\section*{Fock's cyclic condition}

Take $N$ fermions of spin $1/2$, with spin in units of $\hbar$ and $S_z=M\ge0$. Split the labels into a group $\mathcal A$ of $a=N/2+M$ and a group $\mathcal B$ of $b=N/2-M\ge1$. The antisymmetric state is fixed by its spatial component $\Phi$ with spins up in $\mathcal A$ and down in $\mathcal B$. This $\Phi$ is antisymmetric within each group; averages are taken with $\|\Phi\|=1$. Let $P_{ij}$ exchange two positions, and define
\begin{equation}
F_i=1-\sum_{j\in\mathcal A}P_{ij},\qquad i\in\mathcal B .
\end{equation}
In $S_-S_+=\sum_{k,l}s_k^-s_l^+$ the terms $k=l$ count the $b$ down spins. The others exchange an up spin with a down spin, which by antisymmetry acts on $\Phi$ as $-P_{ij}$. Hence
\begin{equation}
\mathbf S^2-M(M+1)=S_-S_+=\sum_{i\in\mathcal B}F_i .
\end{equation}
On $\Phi$, the operator $F_i/(a+1)$ is the antisymmetriser of $\mathcal A\cup\{i\}$, an orthogonal projector. All pairs that link the two groups have the same average $\langle P\rangle$. Therefore
\begin{equation}\label{eq:c}
c\equiv\langle\mathbf S^2\rangle-M(M+1)=b\,(1-a\langle P\rangle)=\frac{b}{a+1}\,\|F_i\Phi\|^2 .
\end{equation}
A component of spin $S$ adds $(S-M)(S+M+1)\ge0$ times its weight to $c$. So \emph{$\Phi$ has pure spin $S=M$ if and only if $F_i\Phi=0$}, and one $i$ suffices. Without this condition $\Phi$ can contain any of the spins from $M$ to $N/2$. With $w$ the weight of $S=M$, the extreme cases $S=M+1$ and $S=N/2$ give
\begin{equation}\label{eq:bounds}
2(M+1)(1-w)\le c\le b(a+1)(1-w).
\end{equation}

\section*{Dimensional analysis}

Put $N=2n$ electrons in the lowest Landau level of a sphere threaded by $L-1$ flux quanta. With magnetic length $\ell=\sqrt{\hbar/eB}$, the radius is $R=\ell\sqrt{(L-1)/2}$. The $L$ orbitals are the monomials of degree $L-1$ in
\begin{equation}
u=\cos(\theta/2)\,e^{i\varphi/2},\qquad v=\sin(\theta/2)\,e^{-i\varphi/2}.
\end{equation}
Neither these nor $P_{ij}$ contain a length, so for a given polynomial $c$ and $w$ are independent of the field $B$. Three dimensionless parameters remain: size $n$, filling $\nu=2n/L$ and polarisation $p=M/n$. Define the combination
\begin{equation}\label{eq:sigma}
\sigma=n\Bigl(1-\frac nL\Bigr)=\frac\nu2\Bigl(1-\frac\nu2\Bigr)\Bigl(1+\frac{2R^2}{\ell^2}\Bigr).
\end{equation}
At fixed filling it grows linearly with the area in units of $\ell^2$.

\section*{Trial states at $2/3$ and $2/5$}

Set $M=0$ and $n\ge2$. With $x_{ij}=u_iv_j-u_jv_i$, define
\begin{equation}
D=\prod_{i<j\in\mathcal A}x_{ij}\prod_{k<l\in\mathcal B}x_{kl},\qquad
J=\prod_{1\le i<j\le N}x_{ij}^2 .
\end{equation}
$D$ has degree $n-1$ in each particle and so uses $n$ orbitals. Antisymmetrising $n+1$ particles annihilates it: $F_iD=0$. Let $D(\partial)$ be $D$ with $u,v$ replaced by $\partial_u,\partial_v$. Up to normalisation, take
\begin{equation}
\Phi_{2/5}=DJ\quad(L=5n-2),\qquad \Phi_{2/3}=D(\partial)J\quad(L=3n).
\end{equation}
The second function is nonzero, because $D$ divides $J$ and $J(\partial)J$ is a sum of squared coefficients times factorials. Since $J$ is symmetric,
\begin{equation}
F_i\Phi_{2/5}=J\,F_iD=0,\qquad F_i\Phi_{2/3}=(F_iD)(\partial)\,J=0 .
\end{equation}
Both are singlets at every size. Their fillings are $2/5+4/(25n)+O(n^{-2})$ and $2/3$.

Now test $\Phi=D^m$ with odd $m\ge3$. Here $L=m(n-1)+1$ and $\nu\to2/m$, so $m=3$ and $m=5$ reach the same two fillings. Each group forms a rotationally invariant state, and by Schur's lemma its one-particle density matrix $\rho$, of unit trace, is $1/L$ times the identity. The groups are uncorrelated, so $\langle P\rangle=\mathrm{tr}\,\rho^2=1/L$. Equation~\eqref{eq:c} gives
\begin{equation}\label{eq:prod}
\langle\mathbf S^2\rangle=\sigma=\frac{(m-1)\,n(n-1)}{m(n-1)+1}>0 .
\end{equation}
These states have both antisymmetries but fail the cyclic condition.

\paragraph{Small size.} A spin rotation by $\pi$ about $y$ multiplies $|S,0\rangle$ by $(-1)^S$. On $D^m$ it swaps two identical factors, with a sign $(-1)^n$ from the spinors and $(-1)^{n^2}$ from reordering the fermions. The product is $+1$, so odd spins are absent and
\begin{equation}\label{eq:w}
w\ge1-\sigma/6 .
\end{equation}
Equality holds for $n=2$ and $n=3$, where the even spins are $0$ and $2$. For $m=3$ these sizes give $w=0.833$ and $0.714$; for $m=5$, $w=0.778$ and $0.636$. A state that fails the test can thus be mostly singlet.

\paragraph{Large size.} Expanding \eqref{eq:prod} in $1/n$,
\begin{equation}
\langle\mathbf S^2\rangle=\frac{m-1}{m}\,n-\frac{m-1}{m^2}-\frac{(m-1)^2}{m^3n}+O(n^{-2}).
\end{equation}
The root-mean-square spin grows as $\sqrt n$, that is, as $R/\ell$. The bound \eqref{eq:w} reaches zero at $\sigma=6$, the larger root of
\begin{equation}
(m-1)n^2-(7m-1)n+6(m-1)=0 .
\end{equation}
This is $n=9.36$ for $m=3$ and $n=7.72$ for $m=5$. Below it a nonzero singlet weight is guaranteed.

\paragraph{Resolution of the test.} At $M=0$, \eqref{eq:c} reads
\begin{equation}
\langle P\rangle=\frac1n-\frac{\langle\mathbf S^2\rangle}{n^2}.
\end{equation}
The exchange average vanishes at large $n$ for the singlets and for $D^m$ alike. The scaled quantity $n\langle P\rangle$ separates them: it is $1$ for a singlet and tends to $1/m$ for $D^m$. At $N=100$, the state $D^3$ has $n\langle P\rangle=0.338$ and $\langle\mathbf S^2\rangle=33.1$, while $D^5$ has $0.203$ and $39.8$. A triplet admixture of weight $\epsilon$ in a singlet lowers $\langle P\rangle$ by $2\epsilon/n^2$. Conversely, by \eqref{eq:bounds}, a deficit of at most $2\epsilon/n^2$ certifies $1-w\le\epsilon$.

\section*{How restrictive is the condition?}

Take the equal-weight mixture of all $d_M=\binom La\binom Lb$ states with $S_z=M$, for $a\le L$. Each multiplet with $S\ge M$ supplies one of them, so the subspace that passes has dimension $d_M-d_{M+1}$. Its fraction is
\begin{equation}\label{eq:f}
f=1-\frac{b(L-a)}{(a+1)(L-b+1)}=\frac{(2M+1)(L+1)}{(a+1)(L-b+1)} .
\end{equation}
In the basis of determinants, the diagonal element of $S_-S_+$ counts orbitals with the down state filled and the up state empty. Thus $c=b(1-a/L)$, and
\begin{equation}\label{eq:mix}
\langle\mathbf S^2\rangle=\sigma+\Bigl(1+\frac1L\Bigr)M^2=\sigma\Bigl(1+\frac{M^2}{M_*^2}\Bigr),\qquad
M_*^2=\frac{\sigma L}{L+1}.
\end{equation}
At $M=0$ this equals \eqref{eq:prod}: $D^m$ has the same mean squared spin as the mixture with its $n$ and $L$.

\paragraph{Size.} At $M=0$ and fixed $\nu<2$, \eqref{eq:f} becomes
\begin{equation}
f=\frac1{1+M_*^2}=\frac1\sigma\Bigl[1-\frac1\sigma+\frac1L+O(n^{-2})\Bigr].
\end{equation}
It falls with $n$ and passes $1/2$ at $M_*=1$, where
\begin{equation}
n=\frac{1+\sqrt{1+\nu(2-\nu)}}{2-\nu}.
\end{equation}
This gives $1.78$ at $\nu=2/3$ and $1.43$ at $\nu=2/5$. At both fillings singlets are a minority from $N=4$ onward.

\paragraph{Filling.} With $n_h=L-n$ holes per spin direction, \eqref{eq:sigma} is
\begin{equation}
\frac1\sigma=\frac1n+\frac1{n_h}.
\end{equation}
For $\nu\to0$ the particles set the scale: $\sigma\to n$, with relative correction $-\nu/2$. For $\nu\to2$ the holes do: $\sigma\to n_h$, with relative correction $-n_h/L$. The crossover is at $\nu=1$. Fillings $2/3$ and $2/5$ lie on the particle side, with $\sigma/n=2/3$ and $4/5$.

\paragraph{Polarisation.} There are two crossovers. The first follows from \eqref{eq:mix}:
\begin{equation}
\sqrt{\langle\mathbf S^2\rangle}\simeq
\begin{cases}
\sqrt\sigma\,\bigl[1+M^2/(2M_*^2)\bigr], & M\ll M_*,\\[2pt]
M\sqrt{1+1/L}\,\bigl[1+M_*^2/(2M^2)\bigr], & M\gg M_*.
\end{cases}
\end{equation}
It lies at $p_*=M_*/n\simeq\sqrt{(1-\nu/2)/n}$ and moves to zero with growing size.

The second concerns $f$. For $n\to\infty$ at fixed $p>0$ and $\nu\le1$,
\begin{equation}
f\to f_\infty=\frac{4p}{(1+p)(2-\nu+\nu p)} .
\end{equation}
With $q=1-p$, its two ends are
\begin{align}
f_\infty&=\frac{4p}{2-\nu}\Bigl[1-\frac{2p}{2-\nu}+O(p^2)\Bigr],\\
f_\infty&=1-\frac{1-\nu}{2}\,q-\frac{1+\nu-\nu^2}{4}\,q^2+O(q^3).
\end{align}
Setting $f_\infty=1/2$ gives $\nu p^2-6p+2-\nu=0$, so
\begin{equation}
p_{1/2}=\frac{3-\sqrt{9-\nu(2-\nu)}}{\nu},
\end{equation}
which is independent of size. For large $n$ a window $p_*\ll p\ll p_{1/2}$ opens. In it the root-mean-square spin is close to $M$ in relative terms, yet the fraction that obeys the cyclic condition is small.

\paragraph{Numbers.} Take $N=100$, $L=N/\nu$ and $B=5$~T, so that $\ell=11.5$~nm.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $\nu=2/3$ & $\nu=2/5$\\
\hline
$L$ & 150 & 250\\
$R$ (nm) & 99.0 & 128\\
$\sigma$ & 33.3 & 40\\
$f$ at $M=0$ & 0.0293 & 0.0245\\
leading term $1/\sigma$ & 0.0300 & 0.0250\\
$M_*$ & 5.75 & 6.31\\
$p_*$ & 0.115 & 0.126\\
$p_{1/2}$ & 0.228 & 0.272\\
\hline
\end{tabular}
\end{center}

At this size $p_{1/2}/p_*$ is $2.0$ and $2.2$ at the two fillings; the ratio grows as $\sqrt N$.

How polarised must the electrons be before most states obey the cyclic condition? The figure shows the fraction \eqref{eq:f} against $p$ at $\nu=2/3$ for three sizes, with $M$ treated as continuous, and the limit $f_\infty$, which the curves approach from above and which passes $1/2$ at $p_{1/2}=0.228$. For $N=100$ the fraction starts from $0.0293$ at $p=0$ and has reached only $0.31$ at the first crossover, $p_*=0.115$.

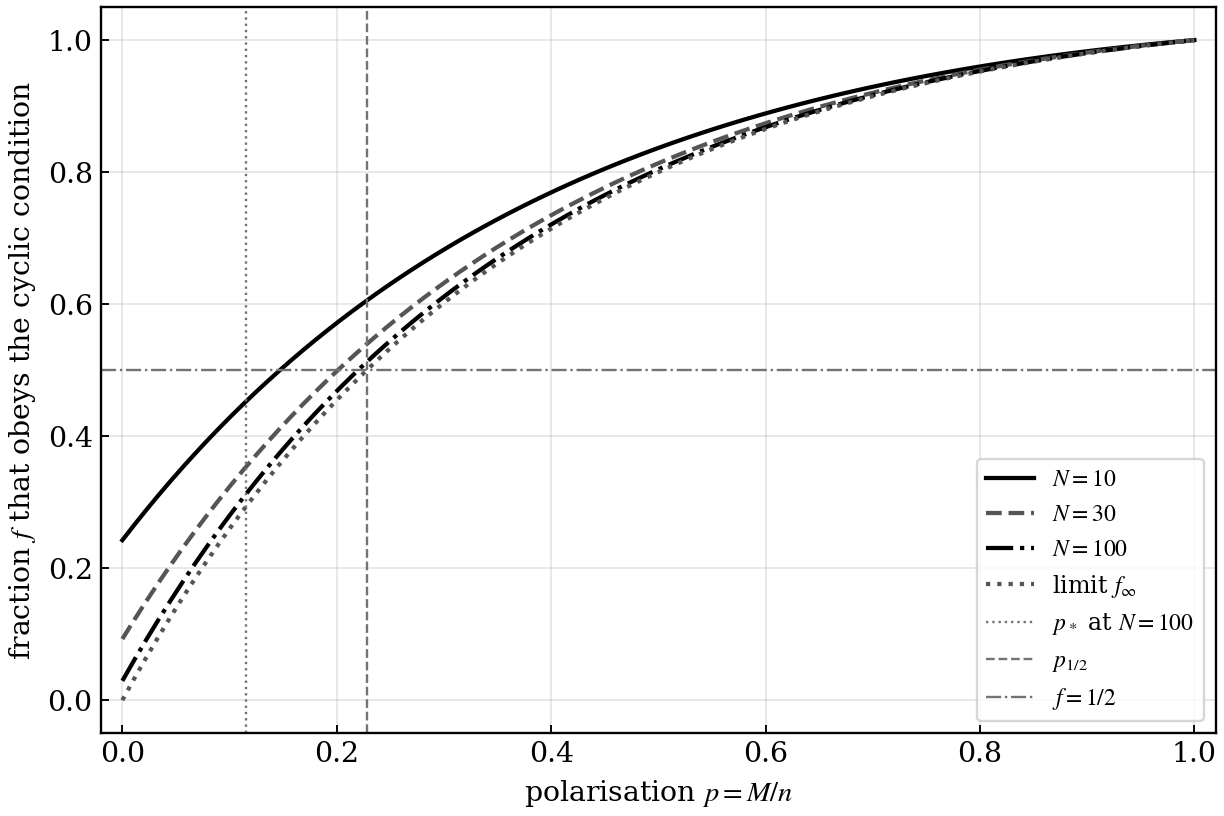

